# Centre temperature of a suddenly heated disc: a wrong attempt and its repair

A disc-shaped heater on a heat spreader is switched on, and we want the temperature at its centre as a function of time. The attempt in Section 2 is **wrong**: it contains one faulty line, and for a thin spreader its answer is impossible. The later sections expose the fault, mend it and measure the error. At each **Predict**, stop and write down an answer before reading on.

## 1. The problem and its conventions

The heater has a diameter of 1 mm, so its radius $a$ is 0.500 mm. From time $t=0$ it delivers a power $P$ of 10 W into the top face of the spreader. The flux $q=P/(\pi a^2)$ is uniform over the disc and equals 12.7 W/mm². The heater has no heat capacity of its own, and the rest of the top face is insulated.

The spreader is a plate of thickness $L$, unbounded sideways. We treat two versions: a thick one with $L$ = 5 mm, and a thinned one with $L$ = 0.2 mm. An ideal cold plate holds the back face at the initial temperature.

The copper of the spreader is represented by a model solid that obeys Fourier's law, with an assumed conductivity $k$ of 400 W/(m K) and an assumed heat capacity per volume $C$ of 3.5 MJ/(m³ K). Both are constant, and all numerical results belong to this model. Its diffusivity $\alpha=k/C$ is 114 mm²/s.

Let $r$ be the distance from the axis, $z$ the depth below the top face and $T(r,z,t)$ the rise above the initial temperature. Then

$$\frac{\partial T}{\partial t}=\alpha\nabla^2T,\qquad -k\left.\frac{\partial T}{\partial z}\right|_{z=0}=\begin{cases}q,& r<a\\ 0,& r>a\end{cases},\qquad T|_{z=L}=0, \qquad (1)$$

with $T=0$ at $t=0$ and $T\to0$ far from the axis.

We seek the centre rise $\theta(t)=T(0,0,t)$ and the thermal impedance referred to the centre, $Z(t)=\theta(t)/P$. The settling time $t_s$ is defined as the time at which $\theta$ reaches the fraction $f$ = 0.9 of its final value. The subscript $h$ marks a half-space, and the subscript $L$ marks the plate with a cold back face.

## 2. The wrong attempt

**The answer reached in this section is wrong.** As you read lines A to F, note which body each line is about.

**Line A: one pulse.** Release an energy $Q$ at a point on the insulated surface of a half-space. The heat is confined to half of space, so the rise is twice the point-source solution of an unbounded medium. After a delay $s$, the surface rise at a distance $r$ is

$$\frac{Q}{C}\,\frac{e^{-r^2/(4\alpha s)}}{4\pi\alpha s}\,g_h(s),\qquad g_h(s)=\frac{1}{\sqrt{\pi\alpha s}}. \qquad (2)$$

The Gaussian in $r$ describes sideways spreading. The depth factor $g_h$ is the surface value of the one-dimensional solution for a unit pulse.

**Line B: add the pulses.** A ring of radius $r$ and width $dr$ releases the energy $q\,2\pi r\,dr\,ds$ in the interval $ds$. The sum over rings is

$$\int_0^a\frac{e^{-r^2/(4\alpha s)}}{4\pi\alpha s}\,2\pi r\,dr=1-e^{-a^2/(4\alpha s)}.$$

Summing over delays as well, with $g=g_h$ for the half-space, gives

$$\theta(t)=\frac{q}{C}\int_0^t\left[1-e^{-a^2/(4\alpha s)}\right]g(s)\,ds. \qquad (3)$$

**Line C: integrate.** Define

$$\operatorname{ierfc}u=\frac{e^{-u^2}}{\sqrt\pi}-u\operatorname{erfc}u,$$

whose derivative is $-\operatorname{erfc}u$. For any length $d\ge0$,

$$\int_0^t\frac{e^{-d^2/(4\alpha s)}}{\sqrt{\pi\alpha s}}\,ds=2\sqrt{\frac{t}{\alpha}}\,\operatorname{ierfc}\frac{d}{2\sqrt{\alpha t}}, \qquad (4)$$

because both sides vanish as $t\to0$ and have the same time derivative. Use (4) in (3), once with $d=0$ and once with $d=a$, and put $1/C=\alpha/k$:

$$\theta_h(t)=\frac{2q\sqrt{\alpha t}}{k}\left[\frac{1}{\sqrt\pi}-\operatorname{ierfc}\frac{a}{2\sqrt{\alpha t}}\right]. \qquad (5)$$

> **Predict.** The prefactor of (5) grows without bound. Does the centre temperature do so too?

**Line D: the two asymptotes.** It does not, because the bracket shrinks. Put $u=a/(2\sqrt{\alpha t})$. At early times $u$ is large and $\operatorname{ierfc}u\to0$. At late times $u$ is small and $\operatorname{ierfc}u=1/\sqrt\pi-u+u^2/\sqrt\pi+\dots$. Hence

$$\theta_h\simeq\frac{2q}{k}\sqrt{\frac{\alpha t}{\pi}}\quad(\sqrt{\alpha t}\ll a),\qquad \theta_h\simeq\frac{qa}{k}\left[1-\frac{a}{2\sqrt{\pi\alpha t}}\right]\quad(\sqrt{\alpha t}\gg a). \qquad (6)$$

The early asymptote meets the late limit $qa/k$ when $2\sqrt{\alpha t/\pi}=a$, that is, at

$$t_\times=\frac{\pi a^2}{4\alpha}. \qquad (7)$$

**Line E: apply this to the spreader.** "The heater is a small spot on a wide plate of metal. Either spreader therefore acts as a half-space, and the centre settles at $qa/k$."

**Line F: insert the numbers (wrong result).** For both spreaders the final rise is then 15.9 K, and the final impedance $1/(\pi ka)$ is 1.59 K/W. The asymptotes cross at 1.72 ms. Solving $\theta_h(t_s)=f\,qa/k$ with (5) gives a settling time of 17.2 ms.

## 3. The symptom

The thickness appears nowhere in line F. To test whether that can be right, compare with a problem in which the thickness is easy to follow.

> **Predict.** Enlarge the heater until it covers the whole top face, keeping the flux $q$ unchanged. Does the centre become hotter or cooler? What is its steady rise?

With the whole face heated, the flow is one-dimensional and the steady profile is $T_1(z)=q(L-z)/k$. The surface rise is $qL/k$.

Adding heat cannot cool the centre. To prove it, consider the difference $T_1-T$, where $T$ solves (1). This difference is bounded, obeys the heat equation, starts non-negative and vanishes on the back face. Its inward flux on the top face is zero on the disc and $q$ outside it. By the maximum principle it stays non-negative, so

$$\theta_L(t)\le\frac{qL}{k}\qquad\text{for all }t. \qquad (8)$$

For the thinned spreader this ceiling is 6.37 K, whereas line F claims 15.9 K. **The attempt makes a small heater produce 2.5 times the rise produced by heating the entire face at the same flux.** That is the symptom. Since the ratio of $qa/k$ to the ceiling is $a/L$, the contradiction arises for every plate thinner than the disc radius.

The time scale gives a second warning. At the crossing time (7), the diffusion length is $\sqrt{\alpha t_\times}=\sqrt\pi\,a/2$, or 0.443 mm. This exceeds the thickness of the thinned spreader. Indeed, the curve (5) breaks through the ceiling at 0.289 ms, before its own asymptotes have crossed.

For the thick spreader the ceiling is 159 K, and line F respects it. An upper bound cannot confirm a value, so that case still needs the calculation below.

## 4. The faulty line

> **Predict.** Which is the first line that is false? Which condition in (1) did the attempt never use?

Lines A to D are true statements about a half-space, and line F is arithmetic. **The fault is in line E.** It argues from the width of the plate, although it is the depth that separates a plate from a half-space. The condition $T=0$ at $z=L$ was never imposed.

Using the late limit for a plate in this way makes two demands on the same time $t$. The half-space curve is near $qa/k$ when $\sqrt{\alpha t}\gg a$. The plate follows the half-space curve while $\sqrt{\alpha t}\ll L$, as inequality (13) will show. Together these read

$$a\ll\sqrt{\alpha t}\ll L.$$

Such times exist if $L\gg a$. There are none if $L<a$.

For the thinned spreader, the diffusion length reaches the back face at $t=L^2/\alpha$, which is 0.350 ms. At that moment (5) has reached 43.4 % of $qa/k$. More than half of the claimed rise thus accumulates after the diffusion length has passed the cold plate.

## 5. The mended derivation

### Replace the depth factor

> **Predict.** The integrand of (3) is the product of a sideways factor and a depth factor. Which of them must change when the cold back face is added?

The depth factor changes. The boundaries are planes of constant $z$, so the response to a pulse still separates into a function of $r$ and a function of $z$. The sideways factor stays as it was, and (3) holds with a new $g$.

To find it, we need a one-dimensional pulse solution with zero slope at $z=0$ and zero value at $z=L$. Place copies of the half-space source at $z=2nL$ for all integers $n$, with signs $(-1)^n$. This array is even about $z=0$, which gives the zero slope. It is odd about $z=L$, because the reflection $n\to1-n$ reverses each sign, and that gives the zero value. At the top face,

$$g_L(s)=\frac{1}{\sqrt{\pi\alpha s}}\left[1+2\sum_{n=1}^\infty(-1)^n e^{-n^2L^2/(\alpha s)}\right]. \qquad (9)$$

The same problem can be solved in the modes $\cos\mu_mz$, with $\mu_m=(2m+1)\pi/(2L)$ and $m=0,1,2,\dots$. Each meets both boundary conditions. Since $\int_0^L\cos^2\mu_mz\,dz=L/2$, a unit pulse at $z=0$ gives each mode the amplitude $2/L$. Therefore

$$g_L(s)=\frac{2}{L}\sum_{m=0}^\infty e^{-\mu_m^2\alpha s}. \qquad (10)$$

Line E amounts to keeping the leading 1 in the bracket of (9) at all delays. Equation (10) shows what this misses: the true depth factor decays exponentially at long delays, whereas $g_h$ decays as $s^{-1/2}$.

### The transient

Insert (9) into (3). By (4), a source at a distance $d$ from the top face contributes

$$F(d,t)=\frac{2q\sqrt{\alpha t}}{k}\left[\operatorname{ierfc}\frac{d}{2\sqrt{\alpha t}}-\operatorname{ierfc}\frac{\sqrt{d^2+a^2}}{2\sqrt{\alpha t}}\right]. \qquad (11)$$

The term with $d=0$ is the half-space result (5). The mended centre rise is

$$\boxed{\theta_L(t)=\theta_h(t)+2\sum_{n=1}^\infty(-1)^nF(2nL,t).} \qquad (12)$$

> **Predict.** Is the plate hotter or cooler than the half-space? Does the early asymptote in (6) survive?

The integrand that defines $F$ is positive and decreases with $d$. The series in (12) therefore alternates with shrinking terms, and its sum lies between zero and its first term, which is negative. Dropping the subtracted term in (11) then gives

$$0<\theta_h-\theta_L<2F(2L,t)<\frac{4q\sqrt{\alpha t}}{k}\operatorname{ierfc}\frac{L}{\sqrt{\alpha t}}. \qquad (13)$$

The plate is cooler. For $\sqrt{\alpha t}\ll L$ the bound is exponentially small compared with the early asymptote, so that asymptote survives. For the thinned spreader at 0.05 ms, the bound is 0.296 mK.

### The final value

As $t\to\infty$, the small-argument expansion of ierfc turns (11) into $(q/k)(\sqrt{d^2+a^2}-d)$. The function $F$ rises monotonically to this value, which tends to zero for large $d$. The remainder of the alternating series (12) is thus bounded uniformly in time, and we may take the limit term by term:

$$\theta_L(\infty)=\frac{q}{k}\left[a+2\sum_{n=1}^\infty(-1)^n\left(\sqrt{a^2+4n^2L^2}-2nL\right)\right]. \qquad (14)$$

The wrong answer is the first term of this series.

> **Predict.** For $L\ll a$, which length takes the place of $a$ in $qa/k$?

To see it, insert the mode form (10) into (3). All terms are positive and can be integrated separately. We need the standard integral

$$\int_0^\infty e^{-\mu^2\alpha s-a^2/(4\alpha s)}\,ds=\frac{a}{\alpha\mu}K_1(\mu a),$$

where $K_1$ is the modified Bessel function of the second kind. This gives

$$\theta_L(\infty)=\frac{2q}{kL}\sum_{m=0}^\infty\left[\frac{1}{\mu_m^2}-\frac{a}{\mu_m}K_1(\mu_ma)\right].$$

Because $\sum_{m\ge0}(2m+1)^{-2}=\pi^2/8$, the first part sums to $qL/k$. Hence

$$\boxed{\theta_L(\infty)=\frac{qL}{k}-\frac{4qa}{\pi k}\sum_{m=0}^\infty\frac{1}{2m+1}K_1\!\left(\frac{(2m+1)\pi a}{2L}\right).} \qquad (15)$$

Every $K_1$ term is positive, so the ceiling (8) is respected and the symptom is gone. The subtracted sum is the relief that sideways spreading gives to the centre. Since $K_1(x)\simeq\sqrt{\pi/(2x)}\,e^{-x}$ for large $x$, this relief vanishes exponentially as $a/L$ grows. The thickness takes the place of the radius, and $\theta_L(\infty)\to qL/k$.

For the thinned spreader, (15) gives **6.09 K**, which is 4.32 % below the ceiling.

### The approach to the final value

> **Predict.** By (6), the half-space closes its remaining gap as $t^{-1/2}$. How does the plate close its gap?

The gap is the integral (3) taken from $t$ to infinity. Use (10), bound the sideways factor by 1, and after integrating bound each exponential by that of the slowest mode:

$$\theta_L(\infty)-\theta_L(t)<\frac{2q}{kL}\sum_{m=0}^\infty\frac{e^{-\mu_m^2\alpha t}}{\mu_m^2}\le\frac{qL}{k}\,e^{-t/\tau},\qquad \tau=\frac{4L^2}{\pi^2\alpha}. \qquad (16)$$

The gap closes at least exponentially. For the thinned spreader $\tau$ is 0.142 ms.

The early asymptote now meets the final value at the time $\pi[k\theta_L(\infty)/q]^2/(4\alpha)$. This reduces to (7) for $L\gg a$, and to $\pi L^2/(4\alpha)$ for $L\ll a$.

## 6. The size of the error

For the thinned spreader, the two calculations compare as follows. The mended settling time is the root of $\theta_L(t_s)=f\,\theta_L(\infty)$, with (12) on the left and (15) on the right.

| Quantity | Wrong attempt | Mended | Wrong ÷ mended |
|---|---|---|---|
| Final centre rise (K) | 15.9 | 6.09 | 2.61 |
| Final impedance (K/W) | 1.59 | 0.609 | 2.61 |
| Crossing of asymptotes (ms) | 1.72 | 0.252 | 6.83 |
| Settling time (ms) | 17.2 | 0.263 | 65.5 |

The final rise is overstated by 9.82 K. The settling time is overstated by a larger factor than the rise, because the attempt has both the wrong final value and the wrong law of approach.

Equations (5) and (12) show how the error builds up with time in the same spreader:

| Time (ms) | Half-space rise (K) | Plate rise (K) |
|---|---|---|
| 0.05 | 2.72 | 2.71 |
| 0.2 | 5.39 | 5.07 |
| 1 | 9.82 | 6.09 |
| 5 | 13.0 | 6.09 |
| 20 | 14.4 | 6.09 |

In the first row the two differ by less than 1 %. Agreement at early times is therefore no test of line E.

The centre rise from (5) and from (12) is plotted against time on a logarithmic axis, for the thinned spreader with $L$ = 0.2 mm, $a$ = 0.500 mm and $P$ = 10 W. The two curves start together and part as $t$ approaches $L^2/\alpha$ = 0.350 ms. The plate then levels off at 6.09 K, just below the ceiling $qL/k$, whereas the half-space curve of the wrong attempt breaks through that ceiling at 0.289 ms and keeps climbing towards 15.9 K.

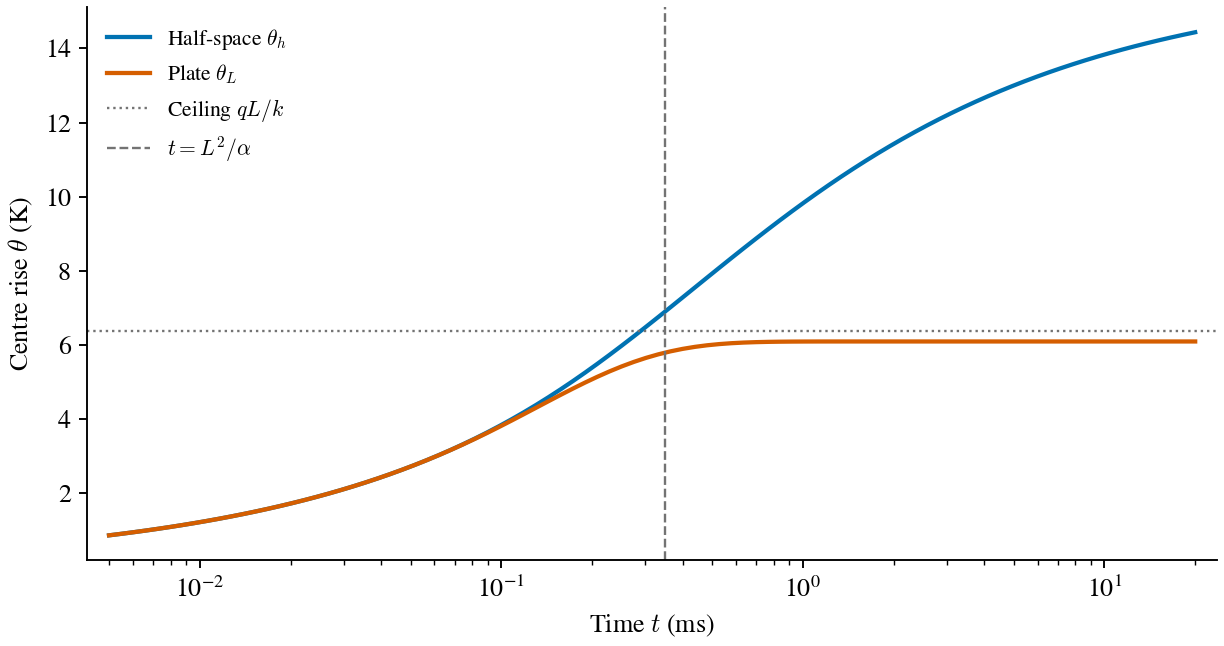

> **Predict.** The thick spreader is 10 disc radii deep. Is the error of $qa/k$ there exponentially small in $L/a$, or does it fall as a power?

It falls as a power. For $a<2L$, expand each term of (14):

$$\sqrt{a^2+4n^2L^2}-2nL=\frac{a^2}{4nL}-\frac{a^4}{64n^3L^3}+\dots$$

With $\sum_{n\ge1}(-1)^n/n=-\ln2$ and $\sum_{n\ge1}(-1)^n/n^3=-\tfrac34\zeta(3)$, where $\zeta$ is the Riemann zeta function, we obtain

$$\theta_L(\infty)=\frac{qa}{k}\left[1-\frac{\ln2}{2}\,\frac{a}{L}+\frac{3\zeta(3)}{128}\left(\frac aL\right)^3-\dots\right]. \qquad (17)$$

Define the relative error of the attempt as $\varepsilon=(qa/k)/\theta_L(\infty)-1$. By (17) it approaches $(a/2L)\ln2$ for a thick plate. By (15) it approaches $a/L-1$ for a thin one. The following values come from (15), with the heater unchanged.

| $L$ (mm) | $L/a$ | Final rise (K) | Error $\varepsilon$ (%) |
|---|---|---|---|
| 0.1 | 0.200 | 3.18 | 401 |
| 0.2 (thinned) | 0.400 | 6.09 | 161 |
| 0.5 | 1 | 10.8 | 47.4 |
| 1 | 2 | 13.2 | 20.5 |
| 5 (thick) | 10 | 15.4 | 3.59 |

The shortcut that overstates the rise of the thinned spreader by 161 % overstates that of the thick one by 3.59 %. At $L=a$ it just passes the ceiling test (8), yet it is still 47.4 % too high.

Keeping the first correction in (17), the thickness at which the error falls to a chosen $\varepsilon$ is

$$L\simeq\frac{\ln2}{2}\,\frac{1+\varepsilon}{\varepsilon}\,a.$$

For an error of 5 % this is 7.28 disc radii, or 3.64 mm.

## 7. Is the wrong answer a safe upper bound?

> **Predict.** With a cold back face, $qa/k$ is too high at every thickness. Remove the cold plate and insulate the back face instead. Is $qa/k$ still too high?

An insulated back face requires zero slope at $z=L$. The array of sources must then be even about that plane, so every $(-1)^n$ in (9) and (12) becomes $+1$. The plate is now hotter than the half-space. Its modes are $\cos(m\pi z/L)$, and they include a constant mode that does not decay:

$$g_{\mathrm{ins}}(s)=\frac1L\left[1+2\sum_{m=1}^\infty e^{-m^2\pi^2\alpha s/L^2}\right].$$

Differentiate (3) with this depth factor. At late times the sideways factor tends to $a^2/(4\alpha t)$ and the depth factor to $1/L$, so

$$t\,\frac{d\theta}{dt}\to\frac{qa^2}{4kL}=\frac{P}{4\pi kL}. \qquad (18)$$

The centre rise grows logarithmically and has no final value. For the thinned spreader, each tenfold increase of time then adds 22.9 K. At 20 ms the series with positive signs gives 42.3 K, already above the 15.9 K of line F, while the same plate with a cold back face stands at 6.09 K.

For a plate thinner than the disc radius, $qa/k$ can therefore err in either direction, and the condition on the back face decides which.